# Appendix: Thermal noise and the smallest useful storage capacitance

**Conventions.** A storage node has a voltage-independent capacitance $C_s$ to one counter-electrode, called the plate. The supply voltage is $V_{DD}$, the absolute temperature $T$, Boltzmann's constant $k$ and the elementary charge $q>0$. The two nominal node levels are $0$ and $V_{DD}$ against ground. Measured from the midpoint $V_{DD}/2$ they are $\pm V_{DD}/2$, and $v$ denotes the node voltage measured from that midpoint. The tolerated error probability of one read is $\varepsilon$, with $0<\varepsilon<1/2$. Two dimensionless quantities recur:

$$y=\frac{C_sV_{DD}^2}{8kT},\qquad L=\ln\frac{1}{2\varepsilon}.$$

Discrimination is ideal and direct: the reader compares the node voltage itself with a threshold, adds no noise, and leaves the node charge unchanged. Leakage and charge injection by the write switch are set to zero. Problems 1 to 5 treat the node charge as a continuous variable; Problem 6 replaces this premise by whole elementary charges.

## Problem 1. The voltage frozen on the node

A closed write switch connects the node to an ideal source that holds the voltage $V_s$ against the plate. Node and switch are in classical thermal equilibrium at $T$. The switch then opens and freezes the charge present at that instant. Find the distribution of the frozen voltage.

**Solution.** Let $Q$ be the node charge and $V=Q/C_s$ the node voltage against the plate. The capacitor stores $Q^2/(2C_s)$, and the source has delivered the work $QV_s$. The energy of capacitor and source together is therefore, up to a constant,

$$E(V)=\tfrac12C_sV^2-C_sVV_s=\tfrac12C_s(V-V_s)^2-\tfrac12C_sV_s^2 .$$

The last term does not depend on $V$ and cancels on normalisation. The Boltzmann distribution, with equal weight for equal intervals of charge, gives

$$p(V)=\sqrt{\frac{C_s}{2\pi kT}}\;\exp\!\left[-\frac{C_s(V-V_s)^2}{2kT}\right].$$

This is a Gaussian with mean $V_s$ and variance

$$\sigma^2=\frac{kT}{C_s}.$$

Opening the switch fixes $Q$, so the frozen voltage is one draw from $p(V)$. The variance contains neither $V_s$ nor the plate potential. Both stored levels thus carry the same noise.

## Problem 2. The same variance from the switch resistance

Represent the closed switch by a resistance $R$ at temperature $T$. Use Nyquist's law in its classical form, in which the one-sided spectral density of the open-circuit noise voltage is $4kTR$. Show that the variance on the node does not depend on $R$.

**Solution.** The resistance and the capacitance form a low-pass filter. At frequency $f$ its squared voltage gain is $1/[1+(2\pi fRC_s)^2]$. The variance on the node is the integral of the filtered density:

$$\sigma^2=\int_0^\infty\frac{4kTR}{1+(2\pi fRC_s)^2}\,df .$$

Substituting $s=2\pi fRC_s$ turns this into

$$\sigma^2=\frac{4kTR}{2\pi RC_s}\int_0^\infty\frac{ds}{1+s^2}=\frac{2kT}{\pi C_s}\cdot\frac{\pi}{2}=\frac{kT}{C_s}.$$

A larger $R$ raises the noise density in proportion to $R$ and narrows the passband in proportion to $1/R$. The two factors cancel, so within this model a change of switch resistance leaves the frozen noise as it is.

## Problem 3. The best decision and its error probability

The two levels $\pm V_{DD}/2$ are equally likely, and each carries the Gaussian noise of Problem 1. Find the decision rule with the smallest error probability, and that probability.

**Solution.** Let $p_+(v)$ and $p_-(v)$ be the densities of $v$ for the upper and the lower level. If the reader answers "upper" at a given $v$, this value contributes $\tfrac12p_-(v)\,dv$ to the error probability. If it answers "lower", the contribution is $\tfrac12p_+(v)\,dv$. The total is smallest when the reader names the level with the larger density at every $v$. The ratio of the densities is

$$\frac{p_+(v)}{p_-(v)}=\exp\!\left[\frac{(v+V_{DD}/2)^2-(v-V_{DD}/2)^2}{2\sigma^2}\right]=\exp\!\left[\frac{C_sV_{DD}\,v}{kT}\right].$$

It exceeds 1 for $v>0$ and is below 1 for $v<0$. The best rule is thus a threshold at the midpoint, $v=0$.

An upper level is misread when its noise carries $v$ below zero:

$$P_e=\int_{-\infty}^{0}p_+(v)\,dv=\frac12\,\mathrm{erfc}\!\left(\frac{V_{DD}}{2\sqrt2\,\sigma}\right).$$

By symmetry a lower level is misread with the same probability. With $\sigma^2=kT/C_s$ the squared argument is $V_{DD}^2C_s/(8kT)=y$, so

$$P_e=\tfrac12\,\mathrm{erfc}(\sqrt y).$$

Since both conditional error probabilities are equal, the midpoint threshold gives this $P_e$ for any mixture of stored zeros and ones.

## Problem 4. A sufficient capacitance and the energy it stores

(a) Find a closed condition on $C_s$ that guarantees $P_e\le\varepsilon$. (b) Express it as an energy for a plate at $V_{DD}/2$. (c) Find the mean nominal stored energy for an arbitrary plate potential $V_p$ and equally likely levels.

**Solution.** (a) For $x\ge0$, shift the variable in the definition of the complementary error function by $x$:

$$\mathrm{erfc}(x)=\frac{2}{\sqrt\pi}\int_0^\infty e^{-(x+u)^2}du=e^{-x^2}\,\frac{2}{\sqrt\pi}\int_0^\infty e^{-u^2-2xu}\,du .$$

The factor $e^{-2xu}$ is at most 1, and $(2/\sqrt\pi)\int_0^\infty e^{-u^2}du=1$. Hence $\mathrm{erfc}(x)\le e^{-x^2}$ and

$$P_e\le\tfrac12e^{-y}.$$

The right-hand side is at most $\varepsilon$ exactly when $y\ge L$. Written out, the guarantee is

$$\boxed{\,C_s\ge\frac{8kT}{V_{DD}^2}\,\ln\frac{1}{2\varepsilon}\,}$$

(b) With the plate at $V_{DD}/2$, either nominal level puts the magnitude $V_{DD}/2$ across the capacitor. The stored energy is $\tfrac12C_s(V_{DD}/2)^2=C_sV_{DD}^2/8$. Multiplying the boxed condition by $V_{DD}^2/8$ gives

$$\boxed{\,\frac{C_sV_{DD}^2}{8}\ge kT\ln\frac{1}{2\varepsilon}\,}$$

The supply voltage has dropped out of the right-hand side. The quantity $y$ is this stored energy in units of $kT$.

(c) The nominal voltages across the capacitor are $V_{DD}-V_p$ and $-V_p$. The mean of the two energies is

$$\bar E=\tfrac14C_s\left[(V_{DD}-V_p)^2+V_p^2\right]=\frac{C_sV_{DD}^2}{8}+\frac{C_s}{2}\left(V_p-\frac{V_{DD}}{2}\right)^2 .$$

The half-supply plate minimises $\bar E$. A grounded plate, $V_p=0$, gives $\bar E=C_sV_{DD}^2/4$, which is twice the minimum. The condition on $C_s$ stays the same, because neither the level spacing nor the noise depends on $V_p$. For a grounded plate the guarantee therefore reads $\bar E\ge2kTL$.

## Problem 5. Why the bound sets a scale

The condition $y\ge L$ is sufficient. Let $y_\varepsilon$ be the smallest $y$ that meets the target in the continuous-charge model. Show that

$$L-\tfrac12\ln(4\pi L)\le y_\varepsilon\le L\qquad\text{if }y_\varepsilon\ge1,$$

and that $y_\varepsilon/L\to1$ as $\varepsilon\to0$.

**Solution.** The function $\mathrm{erfc}$ decreases strictly, so $y_\varepsilon$ is the unique root of $\mathrm{erfc}(\sqrt{y_\varepsilon})=2\varepsilon$. Problem 4 shows that $y=L$ meets the target, hence $y_\varepsilon\le L$.

For the lower side, insert $e^{-u^2}\ge1-u^2$ into the shifted integral of Problem 4:

$$e^{x^2}\mathrm{erfc}(x)\ge\frac{2}{\sqrt\pi}\int_0^\infty(1-u^2)e^{-2xu}\,du=\frac{1}{\sqrt\pi\,x}\left(1-\frac{1}{2x^2}\right).$$

For $x\ge1$ the bracket is at least $1/2$, so $\mathrm{erfc}(x)\ge e^{-x^2}/(2\sqrt\pi\,x)$. Setting $x=\sqrt{y_\varepsilon}$ gives

$$2\varepsilon\ge\frac{e^{-y_\varepsilon}}{2\sqrt{\pi y_\varepsilon}} .$$

Taking logarithms and using $2\varepsilon=e^{-L}$,

$$y_\varepsilon\ge L-\tfrac12\ln(4\pi y_\varepsilon)\ge L-\tfrac12\ln(4\pi L),$$

where the last step uses $y_\varepsilon\le L$. The premise $y_\varepsilon\ge1$ means $\varepsilon\le\tfrac12\mathrm{erfc}(1)$, that is, $\varepsilon$ at most 0.0786.

Dividing by $L$ gives

$$1-\frac{\ln(4\pi L)}{2L}\le\frac{y_\varepsilon}{L}\le1 .$$

As $\varepsilon\to0$, $L$ grows without bound and the left side tends to 1. The energy $kTL$ is thus the leading term of the smallest stored energy in this model, as well as a sufficient value. A node whose $y$ lies below $L-\tfrac12\ln(4\pi L)$ misses the target.

## Problem 6. Whole elementary charges

Now let the node charge change in steps of $q$. The plate is at $V_{DD}/2$, and the node is neutral at $v=0$. Let the nominal levels correspond to $\pm N$ elementary charges, where

$$N=\frac{C_sV_{DD}}{2q}$$

is a positive whole number. The reader decides by the sign of the charge, and settles the state of zero charge by a fair coin. Show that $P_e\le\tfrac12e^{-y}$ still holds.

**Solution.** For the upper level the energy of Problem 1, taken at charge $nq$, is $(n-N)^2q^2/(2C_s)$ up to a constant. The probability of $n$ charges is therefore

$$p_n=\frac{e^{-a(n-N)^2}}{Z},\qquad a=\frac{q^2}{2C_skT},\qquad Z=1+2\sum_{j=1}^{\infty}e^{-aj^2}.$$

The sum $Z$ has this form because $N$ is whole, so $n-N$ runs through all integers. An error occurs for every $n<0$, and for $n=0$ with probability $1/2$. Writing $n=-j$,

$$P_e=\frac{1}{Z}\left[\tfrac12e^{-aN^2}+\sum_{j=1}^{\infty}e^{-a(N+j)^2}\right]=\frac{e^{-aN^2}}{Z}\left[\tfrac12+\sum_{j=1}^{\infty}e^{-aj^2-2aNj}\right].$$

Each factor $e^{-2aNj}$ is below 1. The bracket is therefore smaller than $\tfrac12+\sum_{j\ge1}e^{-aj^2}=Z/2$, and

$$P_e<\tfrac12e^{-aN^2}.$$

The exponent is

$$aN^2=\frac{q^2}{2C_skT}\cdot\frac{C_s^2V_{DD}^2}{4q^2}=\frac{C_sV_{DD}^2}{8kT}=y .$$

The sufficient condition $y\ge L$ thus carries over to whole charges under the stated premises. Since $C_s=2qN/V_{DD}$, it can be written as a count:

$$y=\frac{NqV_{DD}}{4kT},\qquad N\ge\frac{4kT}{qV_{DD}}\,L .$$

The lower limit of Problem 5 rests on the continuous Gaussian and is not carried over.

## Problem 7. The attofarad node of a capacitor-less gain cell

In a model gain cell the bit is held on the parasitic capacitance of the node that joins the write transistor to the gate of the read transistor. The read transistor senses the node voltage directly, as the conventions require. The conditions are $V_{DD}$ = 0.8 V, $T$ = 358 K and $\varepsilon$ = 10⁻¹⁵. All parasitic capacitance is lumped into $C_s$ towards one plate at $V_{DD}/2$.

(a) Find the capacitance and the stored energy that guarantee the target. (b) Compare them with the smallest capacitance of the continuous-charge model. (c) Decide whether nodes with $N=3$, $5$ and $6$ meet the target.

**Solution.** (a) The logarithm is $L$ = 33.8, and the capacitance unit $8kT/V_{DD}^2$ is 0.0618 aF. The guarantee requires

$$C_s\ge C_b=\frac{8kT}{V_{DD}^2}L,$$

with $C_b$ = 2.09 aF. The corresponding stored energy is $kTL$ = 1.04 eV. At $C_b$ the rms noise voltage $\sqrt{kT/C_b}$ is 48.6 mV, against a distance of 400 mV from either level to the threshold. With a grounded plate the same capacitance would hold a mean energy of 2.09 eV, by Problem 4(c).

A tenfold smaller $\varepsilon$ adds $\ln10$ to $L$, and so adds 0.142 aF to $C_b$. At fixed $\varepsilon$ and $T$, halving the supply voltage multiplies $C_b$ by 4.

(b) The root of $\mathrm{erfc}(\sqrt{y_\varepsilon})=2\varepsilon$ is $y_\varepsilon$ = 31.5. It lies between the limits of Problem 5, which are 30.8 and 33.8. The smallest capacitance for continuous charge is therefore 1.95 aF, and the closed bound exceeds it by the factor 1.07.

(c) The count form of Problem 6 requires $N\ge$ 5.22. The smallest whole number that satisfies it is 6. The table gives the capacitance $C_s=2qN/V_{DD}$ of each node and three values for the error probability: the continuous result $\tfrac12\mathrm{erfc}(\sqrt y)$, the whole-charge sum of Problem 6, and the common bound $\tfrac12e^{-y}$.

| $N$ | $C_s$ (aF) | $y$ | continuous charge | whole charges | bound |
|---|---|---|---|---|---|
| 3 | 1.20 | 19.4 | 2.23 × 10⁻¹⁰ | 1.45 × 10⁻⁹ | 1.79 × 10⁻⁹ |
| 5 | 2.00 | 32.4 | 4.08 × 10⁻¹⁶ | 2.68 × 10⁻¹⁵ | 4.18 × 10⁻¹⁵ |
| 6 | 2.40 | 38.9 | 5.71 × 10⁻¹⁹ | 3.75 × 10⁻¹⁸ | 6.40 × 10⁻¹⁸ |

The node with $N=3$ misses the target in both charge models. The node with $N=6$ meets it in both, as its bound already guarantees.

The node with $N=5$ separates the two models. Its continuous-charge error probability lies below $\varepsilon$, while its whole-charge error probability lies above $\varepsilon$. The difference arises because the state of zero charge, half of which counts as error, holds a finite probability in the whole-charge model. Sizing this node by the root $y_\varepsilon$ would accept it wrongly if charge is counted in whole units. The condition $C_s\ge C_b$ rejects it.

The error probability $P_e$ is plotted against the capacitance $C_s$ for $V_{DD}$ = 0.8 V and $T$ = 358 K, with the target $\varepsilon$ = 10⁻¹⁵ as a horizontal line. The continuous-charge curve crosses the target at 1.95 aF and the bound crosses it at 2.09 aF. The node with $N=5$ lies between these crossings, and its whole-charge point is above the target, while the point for $N=6$ is below it.

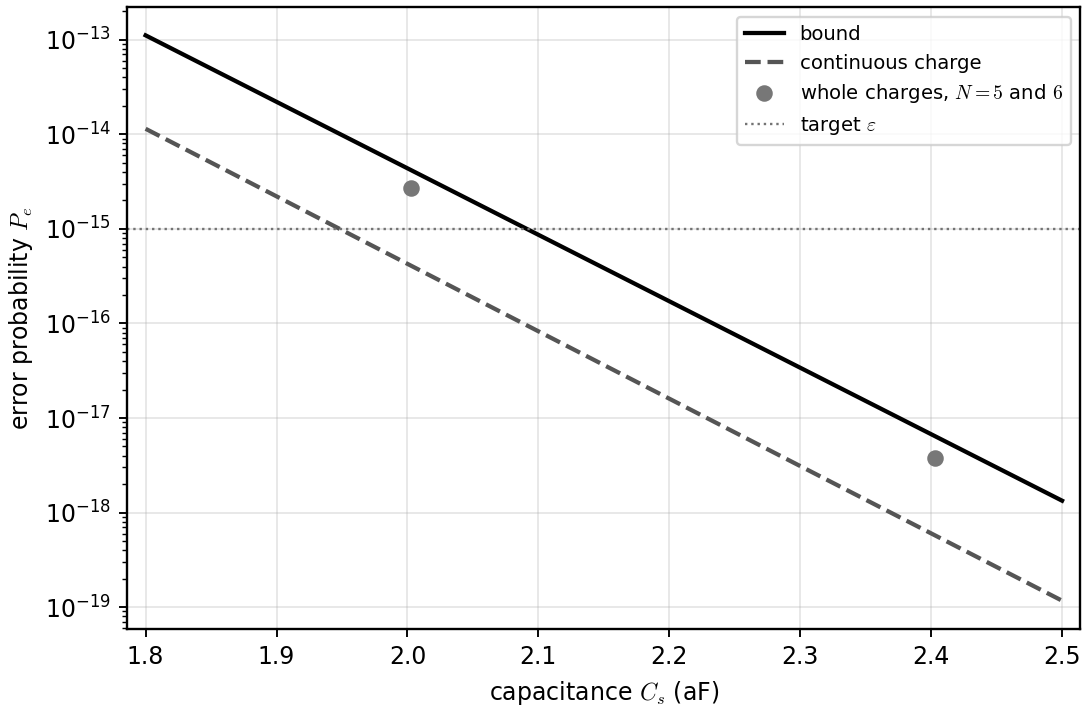

Under the stated premises, the thermal-noise guarantee for this cell is thus a node of at least 2.09 aF. With whole charges and a whole $N$, the first node that satisfies it has 2.40 aF, and its two levels differ by 12 elementary charges.